# Landau–Zener pair creation in Dirac bands

A strong in-plane field drives electrons of a two-dimensional Dirac channel through the point where valence and conduction bands come closest. An electron that jumps the remaining gap leaves a hole behind, so the field creates pairs without absorbing a resonant photon. The pair rate is derived below twice: first by following one momentum state in time, then by computing transmission through a static potential.

## Model and result

Near one Dirac point the model Hamiltonian is

$$H(\mathbf k)=\hbar v_F(k_x\sigma_z+k_y\sigma_x)+\tfrac{E_g}{2}\sigma_y ,\qquad \varepsilon(\mathbf k)=\sqrt{(\hbar v_Fk_x)^2+\Delta^2},$$

with band energies $\pm\varepsilon$, gap $E_g$ and

$$\Delta^2=(\hbar v_Fk_y)^2+(E_g/2)^2 .$$

The Pauli axes are chosen so that the field direction $x$ goes with $\sigma_z$. A constant rotation about $\sigma_z$ merges the last two terms of $H$ into $\Delta\sigma_x$. The charge $e$ is positive, and $F>0$ is defined by the force $+eF$ on an electron along $x$. The degeneracy $g$ counts spins and valleys.

Three scaled quantities carry the whole problem:

$$\ell=\sqrt{\frac{\hbar v_F}{eF}},\qquad t_0=\frac{\ell}{v_F},\qquad \lambda^2=\frac{\Delta^2}{\hbar v_F eF}.$$

The result to be derived is the jump probability

$$P=e^{-\pi\lambda^2}=\exp\!\left[-\frac{\pi\hbar v_Fk_y^2}{eF}\right]\exp\!\left[-\frac{\pi E_g^2}{4\hbar v_FeF}\right]$$

and the number of pairs created per area and time,

$$\frac{dn}{dt}=\frac{g\,(eF)^{3/2}}{4\pi^2\hbar^{3/2}v_F^{1/2}}\exp\!\left[-\frac{\pi E_g^2}{4\hbar v_FeF}\right].$$

For $\lambda=0$ the two components of the wave function decouple and $P=1$. The derivations take $\lambda>0$.

## Derivation 1: one momentum state followed in time

**Equation of motion.** A uniform field gives $\hbar\dot k_x=eF$. Measure time from the moment when $k_x=0$ and set $\tau=t/t_0$. The amplitudes $(a,b)$ obey

$$i\frac{d}{d\tau}\begin{pmatrix}a\\b\end{pmatrix}=(\tau\sigma_z+\lambda\sigma_x)\begin{pmatrix}a\\b\end{pmatrix}.$$

At $\tau\to-\infty$ the component $a$ has negative energy and is the valence state. At $\tau\to+\infty$ it has positive energy and is the conduction state. Hence $P$ is the probability of staying in $a$.

**Reduction to half a passage.** Let $U$ be the evolution matrix from $0$ to $\tau$. Replacing $\tau$ by $-\tau$ in the equation and multiplying by $\sigma_z$ restores its form, so the evolution from $0$ to $-\tau$ is $\sigma_zU\sigma_z$. The full passage is therefore

$$U(\tau,-\tau)=U\,\sigma_zU^\dagger\sigma_z .$$

The Hamiltonian has zero trace, so $U$ has the form

$$U=\begin{pmatrix}p&-q^*\\q&p^*\end{pmatrix},\qquad |p|^2+|q|^2=1 .$$

The upper left element of the full passage is $|p|^2-|q|^2=2|p|^2-1$, and

$$P=\lim_{\tau\to\infty}(2|p|^2-1)^2 .$$

**Solution for $p$.** By definition $p(\tau)$ is the amplitude $a$ with $a(0)=1$, $b(0)=0$. Eliminating $b$ gives

$$a''+(\tau^2+\lambda^2+i)\,a=0,\qquad a(0)=1,\quad a'(0)=0 .$$

Put $a=e^{-i\tau^2/2}w$ and $z=i\tau^2$. Then $w$ obeys Kummer's equation

$$z\,w_{zz}+(\tfrac12-z)\,w_z-\tfrac{i\lambda^2}{4}\,w=0 .$$

The initial conditions select the even solution

$$p=e^{-i\tau^2/2}M\!\left(\tfrac{i\lambda^2}{4},\tfrac12,i\tau^2\right),$$

where $M$ is Kummer's confluent hypergeometric function.

**Long-time limit.** For $-\pi/2<\arg z<3\pi/2$ and large $|z|$, the leading terms of the two parts of $M$ are

$$M(\alpha,\beta,z)\sim\frac{\Gamma(\beta)}{\Gamma(\beta-\alpha)}e^{i\pi\alpha}z^{-\alpha}+\frac{\Gamma(\beta)}{\Gamma(\alpha)}e^{z}z^{\alpha-\beta}.$$

With $\alpha=i\lambda^2/4$, $\beta=1/2$ and $z=i\tau^2$, the second term falls as $1/\tau$. In the first, $|e^{i\pi\alpha}z^{-\alpha}|=e^{-\pi\lambda^2/4}e^{+\pi\lambda^2/8}=e^{-\pi\lambda^2/8}$. The identity $|\Gamma(\tfrac12-iy)|^2=\pi/\cosh\pi y$ for real $y$ then gives

$$|p|^2\to e^{-\pi\lambda^2/4}\cosh\frac{\pi\lambda^2}{4}=\frac{1+e^{-\pi\lambda^2/2}}{2}.$$

Thus $2|p|^2-1\to e^{-\pi\lambda^2/2}$, and its square is $P=e^{-\pi\lambda^2}$.

**Counting crossings.** Unit area holds $g\,dk_x\,dk_y/(4\pi^2)$ states. During $dt$ the field carries a strip of width $dk_x=eF\,dt/\hbar$ through $k_x=0$. With a filled valence band and an empty conduction band,

$$\frac{dn}{dt}=\frac{g\,eF}{4\pi^2\hbar}\int_{-\infty}^{\infty}P\,dk_y .$$

The Gaussian integral over $k_y$ is $1/\ell=\sqrt{eF/(\hbar v_F)}$, while the gap factor stays outside. This is the stated rate.

## Derivation 2: transmission through a static potential

**Stationary equation.** Describe the same force by the potential energy $-eFx$. Both $k_y$ and the energy $E$ are now conserved. Shift the origin to the point where $E+eFx=0$ and set $s=x/\ell$. The amplitudes $a$ of the right mover and $b$ of the left mover obey

$$a'=i(sa-\lambda b),\qquad b'=i(\lambda a-sb).$$

These equations conserve $|a|^2-|b|^2$, which is proportional to the particle current. For $s<0$ the kinetic energy is negative, so the left side is the valence side. The right side is the conduction side. A valence electron arriving from the left is transmitted as a conduction electron or reflected as $b$.

**Waves far from the crossing.** Eliminating $b$ yields

$$a''+(s^2-\lambda^2-i)\,a=0 .$$

At large $|s|$ its solutions behave as

$$e^{is^2/2}s^{\mu}\quad\text{and}\quad e^{-is^2/2}s^{-1-\mu},\qquad \mu=-\frac{i\lambda^2}{2}.$$

The first is the right-moving wave. The second is the small $a$ component that accompanies a left-moving wave. No electron arrives from the right, so the boundary condition is

$$a\sim C\,e^{is^2/2}s^{\mu}\qquad(s\to+\infty).$$

**Continuation to the left side.** The solution is an entire function of $s$. Write $s=|s|e^{i\theta}$ and raise $\theta$ from $0$ to $\pi$ at large $|s|$. With $z=\sqrt2\,e^{-i\pi/4}s$ the solution is proportional to the Weber function $D_\mu(z)$. Its asymptotic form $z^\mu e^{-z^2/4}$ holds for $|\arg z|<3\pi/4$, and therefore up to, but not including, $\theta=\pi$.

The last step uses two more Weber solutions, $D_\mu(-z)$ and $D_{-1-\mu}(-iz)$. After constant factors are absorbed, call them $f_1\sim e^{is^2/2}s^\mu$ and $f_2\sim e^{-is^2/2}s^{-1-\mu}$. Both forms hold for $\pi/2<\theta<3\pi/2$. Write $a=c_1f_1+c_2f_2$. For $\pi/2<\theta<\pi$ the function $f_1$ grows and $f_2$ decays, so comparison with the continued form gives $c_1=C$. The constants are the same at $\theta=\pi$, where $f_2$ describes the reflected wave.

On the left side $s=|s|e^{i\pi}$, and the incident amplitude has the modulus

$$|C|\,\left|e^{i\pi\mu}\right|=|C|\,e^{\pi\lambda^2/2}.$$

The transmitted amplitude has modulus $|C|$. The ratio of transmitted to incident current is $P=e^{-\pi\lambda^2}$.

**Counting current.** Let the field act over a length $L$ of a channel of width $W$. Each transverse mode carries an incident particle current $dE/(2\pi\hbar)$ in the energy interval $dE$: the density of states per length is $dq/(2\pi)$ for longitudinal wave number $q$, and the speed is $|dE/(\hbar\,dq)|$. There are $gW\,dk_y/(2\pi)$ modes in $dk_y$. Crossing points lie inside the field region for an energy range $eFL$. The pair rate is

$$\frac{dN}{dt}=gW\,\frac{eFL}{2\pi\hbar}\int_{-\infty}^{\infty}\frac{dk_y}{2\pi}\,P .$$

Division by $WL$ and the Gaussian integral again give the stated $dn/dt$.

## What each route assumes

| | Derivation 1 | Derivation 2 |
|---|---|---|
| Field | uniform in space; constant over times long compared with $t_0$ and $\lambda t_0$ | constant in time; uniform over lengths long compared with $\ell$ and $\lambda\ell$ |
| Conserved | $k_y$ and the norm of the state | $k_y$, energy and current |
| Filling | full valence state before its passage, empty conduction state | full valence states incident from the left, no conduction electrons incident from the right |
| Counting | momentum states crossing $k_x=0$ | incident current times transmission |

Both routes assume independent electrons, two bands linear in $k$ apart from the gap, no scattering, and one passage per electron.

## Numbers for a biased channel and for a light field

Take a model channel with graphene-type bands, assumed velocity $v_F=$ 10⁶ m/s and assumed degeneracy $g=4$. An assumed bias of 1 V drops uniformly over an assumed length of 100 nm. The table sets $E_g=0$ and treats each field as constant.

| $F$ (V/nm) | $\ell$ (nm) | $t_0$ (fs) | $dn/dt$ (nm⁻² fs⁻¹) |
|---|---|---|---|
| 0.0100 | 8.11 | 8.11 | 1.90 × 10⁻⁴ |
| 2 | 0.574 | 0.574 | 0.537 |
| 3 | 0.468 | 0.468 | 0.986 |

In the biased channel $\ell$ is less than a tenth of the length. If every transmitted electron reaches the contact, the pairs carry a current per width of $eL\,dn/dt=$ 3.04 mA/µm. An assumed gap of 0.2 eV multiplies this current by 0.00846.

A gap suppresses pair creation most strongly in weak fields, and the curves for different gaps draw together as the field grows. They show $dn/dt$ against a constant field $F$ for $E_g=0$, 0.1 eV and 0.2 eV, with $v_F=$ 10⁶ m/s and $g=4$ held fixed. The vertical line marks the field in the biased channel.

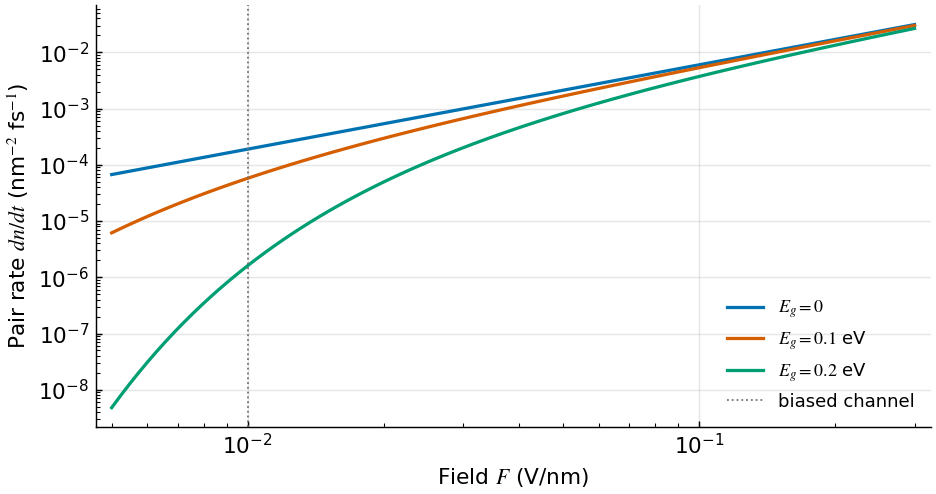

For light of wavelength 800 nm the angular frequency $\omega$ gives $\omega t_0=$ 1.35 at 2 V/nm and 1.10 at 3 V/nm. A cosine field falls from its crest to the fraction $\cos\omega t_0$ within $t_0$, here 0.218 and 0.451. The constant-field premise is therefore not met, and the last two rates belong to constant fields, not to this light pulse. Requiring $\omega t_0$ to be at most an assumed 0.1 at 2 V/nm calls for a wavelength of at least 10.8 µm.

## Two passages: the Stückelberg phase

Let an oscillating field carry a state through $k_x=0$ twice, at times $t_1$ and $t_2$. Assume that each sweep is linear over times long compared with $t_0$ and $\lambda t_0$, that the passages are well separated, and that both have the same $P$. In the basis (valence, conduction), passage $j$ is a matrix

$$N_j=\begin{pmatrix}\alpha_j&-\beta_j^*\\\beta_j&\alpha_j^*\end{pmatrix},\qquad |\beta_j|^2=P .$$

Between the passages the valence and conduction amplitudes acquire the factors $e^{i\zeta}$ and $e^{-i\zeta}$, with

$$\zeta=\frac1\hbar\int_{t_1}^{t_2}\varepsilon(\mathbf k(t))\,dt .$$

The conduction amplitude after both passages is $\beta_2e^{i\zeta}\alpha_1+\alpha_2^*e^{-i\zeta}\beta_1$. Its two terms have equal modulus, and

$$P_2=4P(1-P)\cos^2\!\left(\zeta+\frac{\chi}{2}\right),\qquad \chi=\arg(\beta_2\alpha_1)-\arg(\alpha_2^*\beta_1).$$

The integral $\zeta$ depends on the path $k_x(t)$ between the crossings, and hence on the waveform. The final population ranges from zero to $4P(1-P)$, so adding the probabilities of separate passages does not give it.

## Carrier-envelope phase and current

The following symmetry argument needs no linear sweep, so it also covers two-cycle pulses at 800 nm in the model. Let the pulse shift $k_x$ by

$$K(t)=K_0f(t)\sin(\omega t+\varphi),$$

where the even envelope $f$ spans two carrier periods and vanishes at both ends. The force is $eF(t)=\hbar\dot K$. Let $W(\mathbf k;K)$ be the conduction population left at $\mathbf k$.

**Reversed pulse.** Since $\sigma_yH(\mathbf k)\sigma_y=H(-\mathbf k)$, it follows that $W(\mathbf k;K)=W(-\mathbf k;-K)$. The band velocity is odd in $\mathbf k$. The change $\varphi\to\varphi+\pi$ turns $K$ into $-K$ and therefore reverses the current carried by the final populations.

**Pulse with $\varphi=0$.** For $E_g=0$ the matrix $H$ is real and symmetric. Running $K$ backwards in time transposes the evolution matrix, which leaves the jump probability of a two-level system unchanged. For $\varphi=0$, $K(-t)=-K(t)$, so $W(\mathbf k;K)=W(\mathbf k;-K)=W(-\mathbf k;K)$. Opposite momenta are equally filled and the population current vanishes.

**An even waveform.** Let $K$ instead be a rectangular step of height $K_0$ and duration $T$, again with $E_g=0$. Then

$$W(\mathbf k;K)=\frac{k_y^2K_0^2}{k^2h^2}\sin^2(v_FTh),\qquad h^2=(k_x+K_0)^2+k_y^2 .$$

For assumed values $v_FTk_x=$ 0.4, $v_FTk_y=$ 0.5 and $v_FTK_0=$ 0.6, the population is 0.142 at $\mathbf k$ and 0.199 at $-\mathbf k$. This pair of momenta carries a net current. An even waveform can thus fill opposite momenta unequally, whereas for $E_g=0$ the pulse with $\varphi=0$ cannot.